How long does an ingot cooled from below take to freeze through its crucible?

QUESTION

I want to freeze a germanium ingot 10 cm tall from the bottom up in a graphite crucible. The melt is held at its melting temperature Tm. Below the crucible is a cold sink at Tc, and everything between the ingot and the sink is described by one conductance h per unit area. I was given this freezing time:

t = ρL [H/h + H²/(2k)] / (Tm − Tc)

Here L is the latent heat per mass and k is the conductivity of the solid. Where does the factor 2 come from, and why does it appear in one term and not in the other? I would like a model with as few parts as possible that gives this formula exactly, with numbers, and then a comparison with the full derivation.

ANSWER

Two cells are enough. The factor 2 says that the latent heat crosses, on average, half the height of the ingot, while all of it crosses the whole crucible resistance.

Premises and conventions

- The ingot has a flat bottom, vertical insulated sides and a constant cross-section. All heats and fluxes below are per unit area.
- The melt is at Tm throughout, so it delivers no heat to the freezing front.
- The solid and the crucible base have zero heat capacity. This is the meaning of quasi-steady conduction here: at each moment the same flux passes through every level between the front and the sink.
- ρ is the density of the solid, and H is the height of the finished solid. The quantities ρ, L, k, h and Tc are constant, with Tc < Tm. I write ΔT = Tm − Tc.
- The resistance 1/h is the sum of the series resistances of the crucible base and of the contacts on its two faces.

The numbers describe a model ingot. Its assumed parameters are Tm = 1200 K, ρ = 5300 kg/m³, L = 500 kJ/kg, k = 20 W/(m K) and h = 300 W/(m² K). The sink is set to Tc = 1100 K, so ΔT = 100 K. The times that follow belong to this model, not to measured germanium and graphite.

The two-cell model

Cut the ingot into two cells of thickness a = H/2. Put the latent heat of each cell, ρLa, at a single node at the cell's mid-height. A node stays at Tm until all its latent heat has been removed. Fixed thermal resistances join the parts:

sink —[1/h]— ingot bottom —[a/(2k)]— node 1 —[a/k]— node 2

Nothing is attached above node 2.

Stage 1: the lower cell freezes. Both nodes are at Tm, so no heat flows between them. Node 1 loses heat through 1/h and half a cell of solid:

R₁ = 1/h + a/(2k)
q₁ = ΔT/R₁
t₁ = ρLa/q₁ = ρLa [1/h + a/(2k)] / ΔT

Stage 2: the upper cell freezes. Node 1 has no latent heat left and no heat capacity, so its temperature drops at once to the value at which inflow equals outflow. Heat from node 2 now crosses three half-cells and the crucible resistance:

R₂ = 1/h + 3a/(2k)
q₂ = ΔT/R₂
t₂ = ρLa [1/h + 3a/(2k)] / ΔT

Add the two stages:

t₁ + t₂ = ρLa [2/h + 4a/(2k)] / ΔT = ρL [2a/h + 2a²/k] / ΔT

With a = H/2, the first term is H/h and the second is 2(H²/4)/k = H²/(2k). Therefore

t₁ + t₂ = ρL [H/h + H²/(2k)] / ΔT

This is the formula you were given, with no remainder.

The numbers

Each cell holds ρLa = 132 MJ/m² of latent heat.

Stage 1:
- resistance R₁ = 45.8 cm² K/W
- flux q₁ = 21.8 kW/m²
- duration t₁ = 1.69 hours

Stage 2:
- resistance R₂ = 70.8 cm² K/W
- flux q₂ = 14.1 kW/m²
- duration t₂ = 2.61 hours

The total is 4.29 hours. The upper half takes longer because its heat has to cross the lower half as well. During stage 2, node 1 sits at Tc + q₂R₁ = 1164.7 K.

The total also splits by cause. The crucible term ρLH/(hΔT) contributes 2.45 hours, and the conduction term ρLH²/(2kΔT) contributes 1.84 hours.

The general derivation

Now let the front be a sharp plane at height s. The solid below it has resistance s/k, in series with 1/h, so the flux to the sink is

q = ΔT / (1/h + s/k)

Freezing a further thickness ds releases the heat ρL ds. The flux carries this heat away during dt:

ρL ds/dt = ΔT / (1/h + s/k)

Separate the variables and integrate from 0 to s:

t(s) = (ρL/ΔT) ∫₀ˢ (1/h + s′/k) ds′ = ρL [s/h + s²/(2k)] / ΔT

At s = H this is again the formula in question. The factor 2 comes from integrating a resistance that grows linearly from zero. The crucible resistance does not grow, so its term has no such factor.

Solving the quadratic for the positive height gives the position of the front:

s(t) = √[(k/h)² + 2kΔT t/(ρL)] − k/h

The front starts at the speed hΔT/(ρL) = 4.08 cm per hour. When it reaches the top, its speed has fallen to 1.63 cm per hour.

Comparing the two descriptions

In the cell model, define the frozen height as the latent heat removed so far, divided by ρL. The times to reach four heights are:

- H/4: two cells 0.8435 hours, sharp front 0.7284 hours
- H/2: two cells 1.687 hours, sharp front 1.687 hours
- 3H/4: two cells 2.990 hours, sharp front 2.875 hours
- H: two cells 4.294 hours, sharp front 4.294 hours

The descriptions agree at the cell boundaries. Inside a cell, the two-cell model is late. Its flux is constant during a stage, so its time rises along a straight line in s, while t(s) is a parabola through the same end points. At a height u above the bottom of a cell, the delay is

δt = ρL u(a − u) / (2kΔT)

This vanishes at u = 0 and u = a. It is largest at u = a/2, where it equals ρLa²/(8kΔT) = 6.90 minutes. The delay does not depend on h, because the crucible term is linear in s in both descriptions.

Why the agreement is exact for any number of cells

Take N cells of thickness a = H/N. The node of cell j lies at height (j − 1/2)a, so

t = (ρLa/ΔT) Σⱼ [1/h + (j − 1/2)a/k], with j = 1 … N

The sum of (j − 1/2) from 1 to N is N²/2. Since Na = H, the bracket in the total is H/h + H²/(2k) for every N. The reason is that the resistance is linear in height: its mean over a cell equals its value at the cell's middle.

Even N = 1 gives the correct total. Two is the smallest number that also gives a correct time partway up and shows the second half freezing more slowly.

The plot below shows the time to reach a frozen height s for one cell, two cells and the sharp front, all for the model ingot with H = 10 cm, k = 20 W/(m K), h = 300 W/(m² K) and ΔT = 100 K. All three curves end at the same total time. The single cell gives one straight line that is late everywhere in between, while the two-cell line meets the sharp-front curve again at H/2 and is steeper above it.

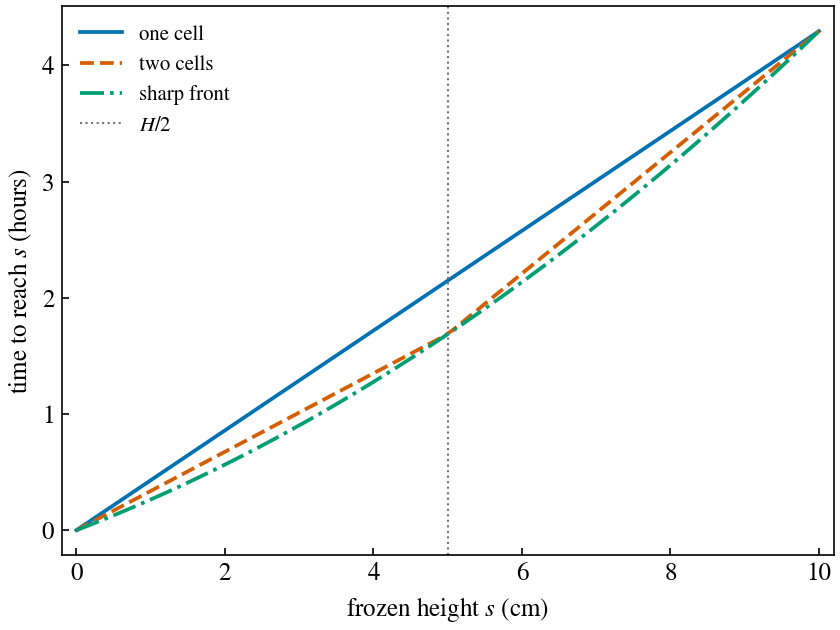

The position of the nodes matters. If each cell's latent heat is put at its top face, (j − 1/2) becomes j, and the conduction term is multiplied by 1 + 1/N. For two cells this factor is 3/2, and the total becomes 5.21 hours instead of 4.29. With the latent heat at the bottom faces, the factor is 1 − 1/N.

What this means for your plan

1. Which resistance matters more. The ratio of the conduction term to the crucible term is hH/(2k). The two are equal at H = 2k/h, which is 13.3 cm in the model. The 10 cm ingot is shorter than that, so its crucible term is the larger one.

2. Extra contact resistance. Adding a series resistance r lengthens the run by ρLHr/ΔT, whatever the value of k. If 1/h doubles, the model time rises from 4.29 to 6.75 hours.

3. A taller ingot. Let B = hH/k. Doubling the height multiplies the time by

4(1 + B)/(2 + B) = 4 − 4/(2 + B)

This factor lies between 2, the limit for small B, and 4, the limit for large B. In the model B = 1.50, and the factor is 2.86.

4. A constant growth speed. If Tc is allowed to change with time but stays below Tm, the same heat balance gives

∫ (Tm − Tc) dt = ρL [H/h + H²/(2k)]

The integral runs over the whole freezing time. To hold the front at a constant speed v, the sink must follow

Tm − Tc = ρLv (1/h + vt/k)

This is a linear ramp. To finish in the same 4.29 hours, the model needs v = 2.33 cm per hour. The difference Tm − Tc must then rise from 57.1 K at the start to 143 K at the end. Its time average is 100 K, the same as in the run with a fixed sink.